Why does a void raise the noise of a line so much more than its resistance?

I am modelling a narrow cobalt line in which electromigration has thinned one short stretch. For the resistance I add slices in series, R = ρ∫dx/A. A noise spectrum is quadratic in the fluctuation, so I expected the spectrum of the resistance noise to contain ∫dx/A², but the formula I am trying to understand contains ∫dx/A³. Where does the third power come from? By what factors do the resistance and the noise rise for a void of given length and depth? And how does a lifetime defined by a noise limit compare with one defined by a resistance limit?

Answer

Two powers of 1/A come from squaring the response of a slice to its own resistivity. The third comes from averaging: a thinner slice contains fewer independently fluctuating volume elements, so its mean resistivity fluctuates more. The derivation rests on five premises.

P1. The conductor is ohmic, with a local, scalar resistivity. Current enters and leaves through two equipotential contacts. Every other surface, the wall of the void included, is insulating, so no liner or cap carries current.

P2. The total current I is held constant, and the temperature is uniform and fixed. At each instant the current has its steady-state distribution. The shape of the conductor does not change during one noise record.

P3. The resistivity at position r and time t is ρ + δρ(r,t). The mean ρ is the same everywhere. The fluctuation δρ is stationary, has zero mean and is kept to first order.

P4. The fluctuations are local. The cross-spectral density of δρ at the points r and r′ is C(f) δ³(r − r′), where f is the frequency and δ³ is the three-dimensional delta function. The strength C(f), in Ω²·m⁵/Hz, is the same at every point and is independent of the current and of the volume and shape of the conductor.

P5. From Problem 3 onward the line is treated as one-dimensional. The current density points along the axis x and is uniform over each cross-section A(x), up to the ends of the void.

All spectra are one-sided: the variance of a quantity is the integral of its spectrum over f from 0 to ∞. S_R denotes the spectrum of the resistance fluctuation δR.

Problem 1. The weight of a volume element

Find the change δR caused by a small change δρ(r) in a conductor of any shape.

Solution. Let j be the current density and φ the potential for δρ = 0, so that ρj = −∇φ. The power supplied at the contacts equals the Joule heat released in the volume:

  I²R = ∫ρ j² d³r.

Now change the resistivity at fixed I. The current density changes by δj, and to first order

  I² δR = ∫δρ j² d³r + 2∫ρ j·δj d³r.

The old and the new current densities are both free of divergence. Hence ∇·δj = 0, and

  ρ j·δj = −∇φ·δj = −∇·(φ δj).

By the divergence theorem, the second integral is minus the outward flux of φ δj through the surface of the conductor. On the insulating surfaces δj has no normal component. On each contact φ is constant and comes out of the integral, and what remains is the change of the total current through that contact, which is zero. The second integral therefore vanishes, and

  δR(t) = (1/I²) ∫δρ(r,t) j² d³r.   (1)

Each volume element enters with the square of the local current density. The rerouting of the current contributes nothing in first order.

Problem 2. From local noise to the noise of the resistance

Find S_R for a conductor of any shape. Find also the spectrum of the resistivity averaged over a volume v.

Solution. Both quantities have the form X(t) = ∫g(r) δρ(r,t) d³r, with a real weight g that does not depend on time. The spectrum of such a sum is the double sum of the cross-spectra of its terms. With P4,

  S_X = ∫∫g(r) g(r′) C δ³(r − r′) d³r d³r′ = C ∫g² d³r.   (2)

For the resistance, (1) gives g = j²/I², and so

  S_R = (C/I⁴) ∫j⁴ d³r.   (3)

Since j is proportional to I, S_R does not depend on the current. The resistance weights the conductor with j², while its noise spectrum weights it with j⁴.

For the average over a volume v, the weight is 1/v inside that volume and zero outside. Equation (2) then gives

  S_avg = C v/v² = C/v.   (4)

This is the meaning of a volume-independent strength: C is the same for every sample, and the spectrum of the averaged resistivity is inversely proportional to the volume of the average.

Problem 3. The third power

Specialise to a line of length L and cross-section A(x), and trace the origin of each power of A.

Solution. By P5, j = I/A(x), and the integral over a cross-section supplies a factor A(x). The Joule heat contains A/A² and equation (3) contains A/A⁴, so

  R = ρ ∫dx/A,   S_R = C ∫dx/A³,   (5)

with both integrals taken from 0 to L.

To separate the powers, take a short slice of length b. Its resistance changes by b/A times the change of its mean resistivity, and squaring this response gives (b/A)². Its volume is Ab, so by (4) its mean resistivity has the spectrum C/(Ab). The slice contributes

  (b/A)² · C/(Ab) = C b/A³.

Different slices are uncorrelated, so their spectra add, which reproduces (5). The guess ∫dx/A² would follow if the mean resistivity of a slice had a spectrum independent of A, in conflict with (4).

A resistor network gives the same count. Connect N resistors of equal resistance z in parallel, and let each fluctuate independently with the spectrum S_z. The conductances add, so a change δz in one resistor changes the combined resistance z/N by δz/N². Each resistor thus contributes S_z/N⁴, and the N of them together contribute S_z/N³. The number N plays the part of A.

For the intact line, with constant cross-section A₀, call the resistance R₀ and the spectrum S₀. Then

  R₀ = ρL/A₀,   S₀ = CL/A₀³,   S₀/R₀² = C/(ρ²A₀L).   (6)

The relative noise of a uniform line is inversely proportional to its volume A₀L.

Problem 4. A partial void

A void of length l leaves the cross-section aA₀, with 0 < a < 1. The rest of the line keeps the cross-section A₀. Find the factors F_R = R/R₀ and F_S = S_R/S₀, and compare them.

Solution. Write λ = l/L, with 0 < λ < 1, and call the thinned stretch the neck. Each integral in (5) splits into an intact part and a neck part:

  R = ρ[(L − l)/A₀ + l/(aA₀)],
  S_R = C[(L − l)/A₀³ + l/(a³A₀³)].

Division by (6) gives the central result:

  F_R = 1 + (l/L)(a⁻¹ − 1),   (7)
  F_S = 1 + (l/L)(a⁻³ − 1).   (8)

Neither factor contains ρ, C, the frequency or the position of the void. The void therefore multiplies the whole spectrum by one number and leaves its shape unchanged.

Define the amplification G as the fractional rise of the noise divided by the fractional rise of the resistance. Because a⁻³ − 1 = (a⁻¹ − 1)(1 + a⁻¹ + a⁻²), the length of the void cancels:

  G = (F_S − 1)/(F_R − 1) = 1 + a⁻¹ + a⁻².   (9)

G exceeds 3 for every partial void. It tends to 3 for a shallow void, a → 1, and grows as a⁻² for a deep one, a → 0.

In units of R₀ and S₀, the intact part contributes 1 − λ to both quantities. The neck contributes λ/a to the resistance and λ/a³ to the noise. For λ < 1/2 there is consequently a window of depths,

  λ/(1 − λ) < a < [λ/(1 − λ)]^(1/3),   (10)

in which the neck supplies more than half of the noise but less than half of the resistance.

Finally, let Δ = F_R − 1 be the fractional rise of the resistance. Equation (7) gives 1/a = 1 + Δ/λ. Inserting this in (8) and expanding the cube gives

  F_S − 1 = 3Δ + 3Δ²/λ + Δ³/λ².   (11)

At fixed Δ the right side increases as λ decreases. Of two voids that add the same resistance, the shorter and deeper one adds more noise.

Problem 5. Reading the defect from the two factors

(a) Recover a and λ from F_R and F_S for the void of Problem 4. (b) Find what the two factors imply when the profile of the thinning is unknown. (c) Evaluate them for a V-shaped notch.

Solution. (a) Equation (9) is a quadratic equation for 1/a. Its positive root, together with (7), gives

  1/a = [√(4G − 3) − 1]/2,   λ = Δ/(1/a − 1).   (12)

The resistance alone fixes one combination of length and depth, and the noise separates them. A void that lengthens at fixed depth keeps G constant, whereas a void that deepens raises G.

(b) Let u(x) = A₀/A(x), with u ≥ 1 everywhere and u > 1 over some stretch. Let ⟨…⟩ denote the average over the length of the line. Equations (5) and (6) become

  F_R = ⟨u⟩,   F_S = ⟨u³⟩.

For any number m, multiplying out confirms the identity

  u³ − m³ − 3m²(u − m) = (u − m)²(u + 2m).

Choose m = ⟨u⟩ and average along the line. The term linear in u − m drops out, and the right side is not negative, so

  F_S ≥ F_R³.   (13)

Equality requires u to be constant. Of all profiles with a given resistance, uniform thinning has the least noise. Within P1 to P5, a noise factor above F_R³ shows that the thinning is uneven.

Next let a_min be the smallest area fraction anywhere on the line, so that u ≤ 1/a_min. At every point

  u³ − 1 = (u − 1)(1 + u + u²) ≤ (u − 1)(1 + 1/a_min + 1/a_min²).

Averaging, and dividing by ⟨u − 1⟩, gives G ≤ 1 + 1/a_min + 1/a_min². Let a_eff be the fraction that (12) returns from this G. The expression 1 + 1/a + 1/a² decreases with increasing a, and therefore

  a_min ≤ a_eff.   (14)

Whatever the profile, its narrowest point is at least as thin as (12) indicates.

(c) Let the area fall linearly from A₀ to aA₀ and rise linearly back to A₀, over a total length l. Inside the notch, y = A/A₀ is spread evenly over the interval from a to 1. The averages over the notch are

  [1/(1 − a)] ∫dy/y = ln(1/a)/(1 − a),
  [1/(1 − a)] ∫dy/y³ = (1 + a)/(2a²),

with y running from a to 1. They replace a⁻¹ and a⁻³ in (7) and (8):

  F_R = 1 + λ[ln(1/a)/(1 − a) − 1],
  F_S = 1 + λ[(1 + a)/(2a²) − 1].   (15)

As a → 0, the resistance of the notched line grows logarithmically and its noise grows as a⁻².

Problem 6. Two definitions of the lifetime

Assume the following growth law for the void of Problem 4. It starts at t = 0, keeps its length l, and deepens evenly as metal is removed at a constant volume rate Q. Define the lifetime t_R by F_R = 1 + ε and the lifetime t_S by F_S = K, with ε > 0 and K > 1. Compare the two lifetimes and their distributions.

Solution. The volume of the void is (1 − a)A₀l = Qt. Hence

  a(t) = 1 − t/t₀,   t₀ = A₀l/Q,

where t₀ is the time at which the line would open. Solving (7) and (8) for the area fractions at the two limits gives

  a_R = (1 + ε/λ)⁻¹,   a_S = [1 + (K − 1)/λ]^(−1/3),   (16)

and the lifetimes are

  t_R = (1 − a_R)t₀,   t_S = (1 − a_S)t₀.   (17)

F_S increases steadily with time. The noise limit is thus reached first when K lies below the value that F_S has at t_R. By (11), this condition reads

  K − 1 < 3ε + 3ε²/λ + ε³/λ².   (18)

For equal fractional limits, K − 1 = ε, condition (18) is satisfied and (16) gives a_R = a_S³. In that case

  t_S/t_R = (1 − a_S)/(1 − a_S³) = 1/(1 + a_S + a_S²),   (19)

which lies between 1/3 and 1.

For the statistics, assume a population of lines that share λ but differ in Q, such that ln t₀ is normally distributed with standard deviation σ. By (17), ln t_R and ln t_S each differ from ln t₀ by a constant. Both lifetimes are then lognormal with the same σ. Every percentile of t_S, the median included, equals the corresponding percentile of t_R multiplied by (1 − a_S)/(1 − a_R).

Problem 7. A narrow cobalt line with a local thinning defect

Model a Co line as a bar of length L = 50 µm, width 20 nm and height 40 nm. Over a length l = 200 nm a void reduces the height to 5 nm across the full width. Assume the resistivity ρ = 100 Ω·nm. Assume also that C(f) = ρ²v₀/f over the frequencies considered, with an assumed noise parameter v₀ = 0.0001 nm³. As P3 and P4 require, ρ and v₀ keep these values in the neck. Both are parameters of the model, and the results below belong to the model, not to cobalt as a material.

(a) Find the resistance and the noise at f = 1 Hz, without and with the defect.
(b) Follow both as the defect deepens.
(c) Find the effect on the voltage noise at I = 16 µA and T = 300 K.
(d) Compare with uniform thinning and with a V-shaped notch.
(e) Compare the lifetimes for ε = 0.05 and K = 2.

Solution. (a) The intact cross-section is A₀ = 800 nm². Equation (6) gives

  R₀ = 6250 Ω,
  S₀/R₀² = v₀/(A₀Lf) = 2.50 × 10⁻¹² Hz⁻¹,
  S₀ = 9.77 × 10⁻⁵ Ω²/Hz.

The defect has λ = 0.004 and a = 0.125. Equations (7) and (8) give

  F_R = 1.028,   R = 6425 Ω,
  F_S = 3.044,   S_R = 2.97 × 10⁻⁴ Ω²/Hz.

The resistance rises by 2.8 % and the noise by 204 %, so the amplification is G = 73. The window (10) extends from a = 0.00402 to a = 0.159, and the defect lies inside it. The neck occupies 0.4 % of the length and supplies 3.11 % of the resistance, but 67.3 % of the noise.

(b) At the same λ, equations (7) to (9) give:

  a = 1/2:   R up by 0.4 %,   F_S = 1.03,   G = 7
  a = 1/4:   R up by 1.2 %,   F_S = 1.25,   G = 21
  a = 1/8:   R up by 2.8 %,   F_S = 3.04,   G = 73
  a = 1/16:  R up by 6.0 %,   F_S = 17.38,   G = 273

Each halving of the remaining height doubles the resistance of the neck and multiplies its noise by 8.

The fractional rise of the noise exceeds that of the resistance at every depth, as the plot against the remaining height shows for λ = 0.004 and an intact height of 40 nm. The ratio of the two curves is G, which is close to 3 for a shallow void and grows for a deep one, where the slopes on the logarithmic axes approach −3 for the noise and −1 for the resistance. A deepening void moves from right to left and meets the noise limit of part (e) at a height of 6.34 nm, before it meets the resistance limit at 2.96 nm.

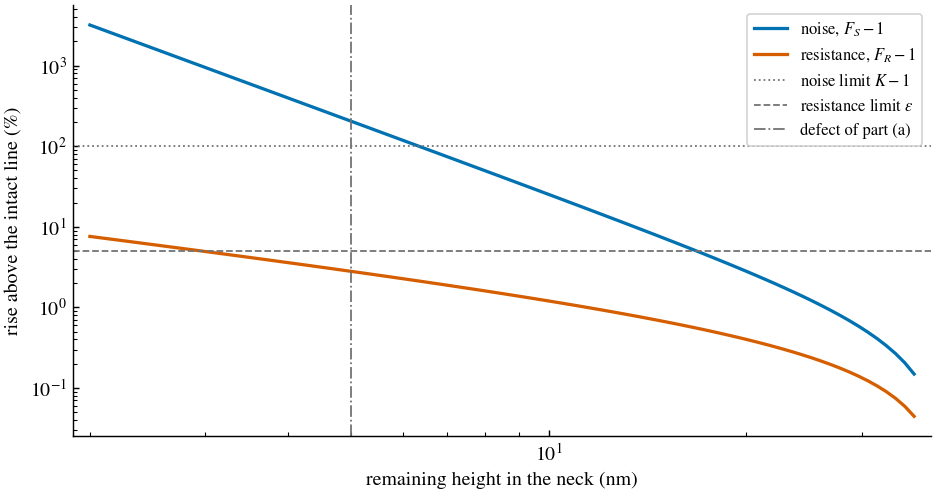

(c) At constant current, the resistance fluctuation produces the voltage fluctuation I δR. Add thermal noise, taken to be uncorrelated with δρ and to have the classical equilibrium spectrum 4k_BTR of Nyquist's theorem, where k_B is Boltzmann's constant. The voltage spectrum is then

  S_V = I²S_R + 4k_BTR.

At 1 Hz the defect raises the first term from 2.50 × 10⁻¹⁴ to 7.61 × 10⁻¹⁴ V²/Hz. It raises the second from 1.04 × 10⁻¹⁶ to 1.06 × 10⁻¹⁶ V²/Hz.

The product fS_R is independent of frequency in this model, so the two terms are equal at

  f_c = I²(fS_R)/(4k_BTR).

The defect multiplies this crossover frequency by F_S/F_R = 2.96, moving it from 241 Hz to 715 Hz.

(d) Uniform thinning with the same rise of resistance is the case of equality in (13). It gives F_S = 1.086, against 3.044 for the local defect. The two lines have the same resistance, and their noise tells them apart.

For a V-shaped notch with the same length and the same smallest height, (15) gives a resistance rise of 0.551 % and F_S = 1.14, so that G = 25.4. Inserting this G in (12) yields a_eff = 0.224, or an apparent remaining height of 8.95 nm. The true smallest height, 5 nm, is smaller, in agreement with (14).

(e) For the flat-bottomed void, (16) gives a_S = 0.159 and a_R = 0.0741. These correspond to remaining heights of 6.34 nm and 2.96 nm. By (17),

  t_S = 0.841 t₀,   t_R = 0.926 t₀.

The noise limit is reached first, at a moment when the resistance has risen by 2.12 %. By the time the resistance has risen by the full 5 %, the noise is 10.8 times that of the intact line.

For the lognormal population of Problem 6, the median lifetime defined by the noise limit K = 2 is 0.909 times the median defined by the resistance limit. If the noise limit is instead set at the same fractional rise of 5 %, equation (19) lowers this ratio to 0.626, with σ unchanged.